# Why a stronger attraction can look weaker at the saddle

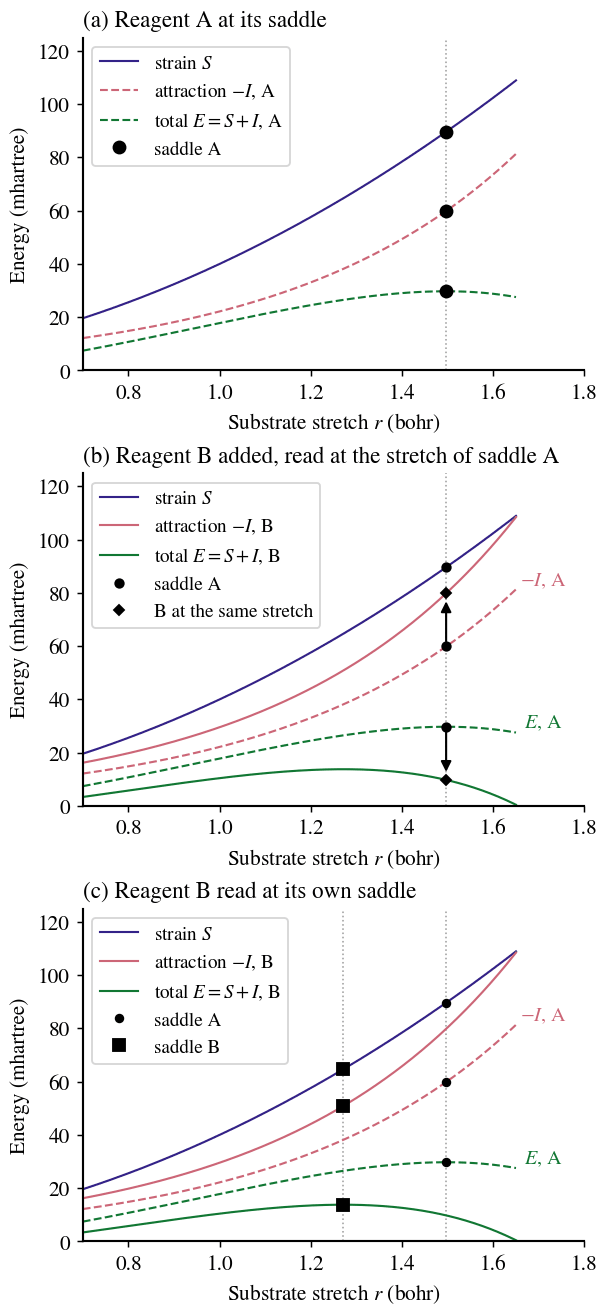

The curves come from a model, not a particular molecule. A rigid reagent attacks a substrate whose bond stretches by $r$, and at each $r$ the reagent sits at its best distance. Energies are relative to separated reactants.

**Panel (a): a barrier is a gap, and its top is a matching of slopes.** Stretching the bond costs a strain $S=\tfrac12kr^2$, with $k=80$ mhartree/bohr². The interaction $I$ repays part of it. Because the figure plots $-I$ upwards, the total $E=S+I$ is the vertical gap between the blue and salmon curves. The gap is widest where the two run parallel, and there the green curve peaks. This is the saddle.

**Panel (b): strengthening the attraction also steepens it.** Reagent B has the same strain curve, but its attraction is $4/3$ as strong at every stretch. At the stretch of saddle A, the upper arrow shows the gain in attraction and the lower arrow the equal drop in total energy.

The slopes no longer match, however. At saddle A, strain and attraction both rise by $kr\approx80\times1.5=120$ mhartree/bohr. Multiplying the attraction by $4/3$ raises its slope to 160, while the strain keeps its 120. The gap is therefore already closing at the diamonds, and the solid green curve runs downhill there. Its top must lie at a shorter stretch.

**Panel (c): the new saddle is read lower on both curves.** Follow the solid curves left to the squares. Strain is smaller there, although the substrate is no easier to deform. Now compare the middle square with the middle circle: which reagent seems to attract more strongly? Then compare the two salmon curves at any one stretch.

The heights of those two markers obey a simple rule. In this model the attraction grows as $e^{2r}$, with $r$ in bohr, so its slope is twice its value. Matching slopes at a saddle then requires

$$2(-I)=kr,\qquad\text{so}\qquad -I=40\,r\ \text{mhartree}.$$

Divide the height of each middle marker by its stretch to check. Whatever the strength of the attraction, its saddle value lies on this one straight line through the origin. A stronger reagent has an earlier saddle, and an earlier saddle lies lower on the line.

The barrier hides much less. Moving from the stretch of saddle A to B's own top changes strain and attraction by 25 and 29 mhartree, but these changes nearly cancel, and the total rises by only about 4. Of the 20 mhartree gained at fixed stretch, about 16 survives as a lower barrier.

The straight line belongs to this pairing of harmonic strain and exponential attraction. An extra attraction equal at all stretches would add no slope: the saddle would stay put, and its interaction would show the full gain.